# Reading film thickness fluctuation from two Weibull slopes

**Student:** Two groups of transistors carry the same SiON film on rough fin sidewalls. The group with the larger area has the smaller Weibull slope. Slope grows with thickness, so its oxide must be thinner.

**Lecturer:** Test that claim on these values, made for the exercise and rounded as data are.

| Group | Sidewall area (nm²) | Slope $\beta$ | $t_{63}$ (s) |
|---|---|---|---|
| 1 | 10⁴ | 1.67 | 4.86 × 10⁵ |
| 2 | 10⁸ | 1.31 | 1.00 × 10³ |

With $F(t)$ the failed fraction, $W=\ln[-\ln(1-F)]$. The time $t_{63}$ is where $F=1-1/e$, so $W=0$ there. The slope is $\beta=dW/d\ln t$ at that point. Each slope has a standard error of 0.02. A separate made-up reading gives the trap-generation exponent $\alpha$ as 0.40 ± 0.01. The three errors are independent, and the areas are taken as error-free. Find the mean thickness and its rms fluctuation.

**Student:** I stack $n$ cells in a column. Each cell is defective with probability $p\propto t^\alpha$, and the column fails when all its cells are defective, with probability $p^n$. For $N$ columns and $p^n\ll1$, $W=\ln N+n\ln p$, so $\beta=\alpha n$. That gives 4.17 cells for group 1 and 3.27 for group 2.

**Lecturer:** Your $W$ depends on area through $\ln N$, which shifts the plot without changing its slope. One uniform film therefore cannot give both slopes. Keep one film, but let the column height $H$, counted in cells, vary. The premises are:

- The cells are cubes of assumed edge $a$ = 0.5 nm, so $N=A/a^2$.
- Cells become defective independently, with the same $p=(t/\tau)^\alpha$ and $t<\tau$.
- Heights are independent from column to column, Gaussian with mean $n$ and variance $s^2$. The law $p^H$ is extended to non-integer $H$.

Write $L=-\ln p>0$. Completing the square in the exponent gives

$$-LH-\frac{(H-n)^2}{2s^2}=-\frac{(H-n+s^2L)^2}{2s^2}-nL+\frac{s^2L^2}{2}.$$

Integrating over $H$ gives the mean column failure probability

$$q=\langle p^H\rangle=\exp\left(-nL+\frac{s^2L^2}{2}\right).$$

The surviving fraction of devices is $(1-q)^N$. For $q\ll1$ this means $W=\ln N+\ln q$. Since $dL/d\ln t=-\alpha$,

$$\beta=\alpha\,(n-s^2L).$$

**Student:** You replaced $-\ln(1-q)$ by $q$. What does that cost at $t_{63}$?

**Lecturer:** There $q=1-e^{-1/N}$, so $\ln q=-\ln N-1/(2N)$ to leading order. For group 1, which has fewer columns, the shift is 1.3 × 10⁻⁵ in magnitude, against $\ln N$ = 10.6.

**Student:** Then surely $s^2L$ must be small compared with $n$, or the slope formula breaks down.

**Lecturer:** No expansion in $s^2L$ was made. Look at the shifted Gaussian instead. The columns that contribute to $q$ have heights centred on

$$b=n-s^2L=\frac{\beta}{\alpha},$$

with the same spread $s$. Negative heights are unphysical, and their share of $q$ is $\tfrac12\operatorname{erfc}[b/(s\sqrt2)]$. The requirement is therefore that $b/s$ be large enough to make this share small. We can evaluate it once $s$ is known.

**Student:** But $L$ contains $\tau$, which is not in your table.

**Lecturer:** Eliminate it. At $t_{63}$, $W=0$ gives $nL-s^2L^2/2=\ln N$. Squaring $b$,

$$b^2=n^2-2s^2\left(nL-\frac{s^2L^2}{2}\right)=n^2-2s^2\ln N.$$

Write this for both groups and subtract. With $\Lambda=\ln(A_2/A_1)$ and $\ell_i=\ln(A_i/a^2)$,

$$s^2=\frac{\beta_1^2-\beta_2^2}{2\alpha^2\Lambda},\qquad n=\frac1\alpha\sqrt{\frac{\ell_2\beta_1^2-\ell_1\beta_2^2}{\Lambda}}.$$

The data give $s$ = 0.603 and $n$ = 5.01 cells. For group 2, which has the smaller $b$, negative heights supply a share 2.8 × 10⁻⁸ of $q$.

**Student:** Two slopes and two unknowns. You could have fitted many pairs of slopes that way.

**Lecturer:** The times have not been used yet, so they can test the fit. Along the condition $W=0$, $d(\ln N)/dL=n-s^2L=b$. Because $b$ is linear in $L$, its integral from group 1 to group 2 is the mean of the end values times the interval:

$$\Lambda=\frac{b_1+b_2}{2}(L_2-L_1)=\frac{\beta_1+\beta_2}{2}\ln\frac{t_1}{t_2},$$

where $t_i$ is $t_{63}$ of group $i$. The right side is 9.217 and the left side 9.210. The slope errors alone give the right side a standard error of 0.087, which is larger than the difference. The data pass this necessary condition.

**Student:** A slope is read over a finite stretch of the plot, and you say the plot is curved.

**Lecturer:** Take the two ends of the stretch at equal distances in $\ln t$ on either side of $t_{63}$. In this model $W$ is quadratic in $\ln t$, and the chord of a quadratic has the slope of the tangent at the midpoint. Such a chord therefore gives the slope at $t_{63}$.

**Student:** The fluctuation comes from a difference of squares. Don't the errors swamp it?

**Lecturer:** Differentiate and see. To first order,

$$\frac{\partial s^2}{\partial\beta_1}=\frac{\beta_1}{\alpha^2\Lambda},\qquad \frac{\partial s^2}{\partial\beta_2}=-\frac{\beta_2}{\alpha^2\Lambda},\qquad \frac{\partial s^2}{\partial\alpha}=-\frac{2s^2}{\alpha}.$$

With slope error $\sigma_\beta$ and exponent error $\sigma_\alpha$, and using $\sigma_s=\sigma_{s^2}/(2s)$,

$$\sigma_s=\frac1{2s}\sqrt{\frac{\sigma_\beta^2(\beta_1^2+\beta_2^2)}{\alpha^4\Lambda^2}+\frac{4s^4\sigma_\alpha^2}{\alpha^2}}.$$

For the mean height,

$$\frac{\partial n}{\partial\beta_1}=\frac{\ell_2\beta_1}{\alpha^2\Lambda n},\qquad \frac{\partial n}{\partial\beta_2}=-\frac{\ell_1\beta_2}{\alpha^2\Lambda n},\qquad \frac{\partial n}{\partial\alpha}=-\frac n\alpha,$$

$$\sigma_n=\sqrt{\frac{\sigma_\beta^2(\ell_2^2\beta_1^2+\ell_1^2\beta_2^2)}{\alpha^4\Lambda^2n^2}+\frac{n^2\sigma_\alpha^2}{\alpha^2}}.$$

| Inferred quantity | Value | Standard error |
|---|---|---|
| $s$ (cells) | 0.603 | 0.0282 |
| $n$ (cells) | 5.01 | 0.159 |
| rms fluctuation $sa$ (nm) | 0.302 | 0.0141 |
| mean thickness $na$ (nm) | 2.51 | 0.0793 |

At given slopes and slope errors, a wider area ratio reduces their contribution to $\sigma_s$, but $s$ falls in the same proportion. Both $s$ and $n$ scale as $1/\alpha$, so an error in $\alpha$ moves them together and leaves $s/n$ unchanged.

**Student:** The nanometres still rest on your assumed cell edge.

**Lecturer:** They do, and the table's errors hold at fixed $a$. The formula for $s$ does not contain $a$, so $sa$ is proportional to $a$. For the mean, $n^2=b_1^2+2s^2\ln(A_1/a^2)$ gives

$$\frac{d\ln(na)}{d\ln a}=1-\frac{2s^2}{n^2},$$

which is 0.971 here. A one percent change in $a$ thus changes the mean thickness by 0.971 percent to first order. These are thicknesses of the model film.

**Student:** So where did my thinner oxide go?

**Lecturer:** It is in the columns that fail, while the mean thickness is common to both groups. From $L=(n-b)/s^2$, the cell defect probability at $t_{63}$ is 0.0996 in group 1 and 0.00841 in group 2. More columns mean that breakdown arrives at a smaller $p$, hence a larger $L$. The factor $e^{-LH}$ then gives more weight to short columns. Your 4.17 and 3.27 cells are the mean heights under that weighting, and both lie below the film's mean of 5.01.

The weighted distributions keep the width of the film's own but sit at shorter columns, and group 2 is shifted further than group 1. The curves are the probability densities of the column height $H$ in the whole film and under the weight $e^{-LH}$ at each group's $t_{63}$, each normalised to unit area. All three have the same film parameters, $n$ = 5.01 and $s$ = 0.603 cells.

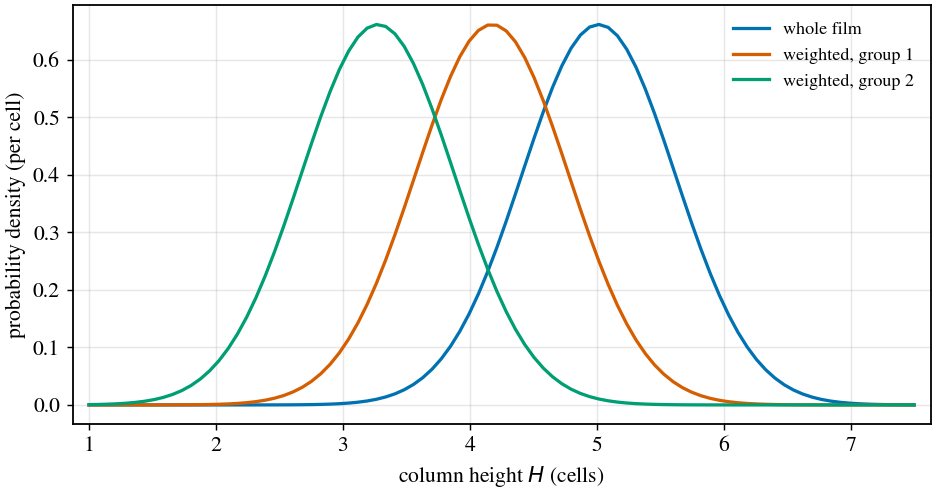

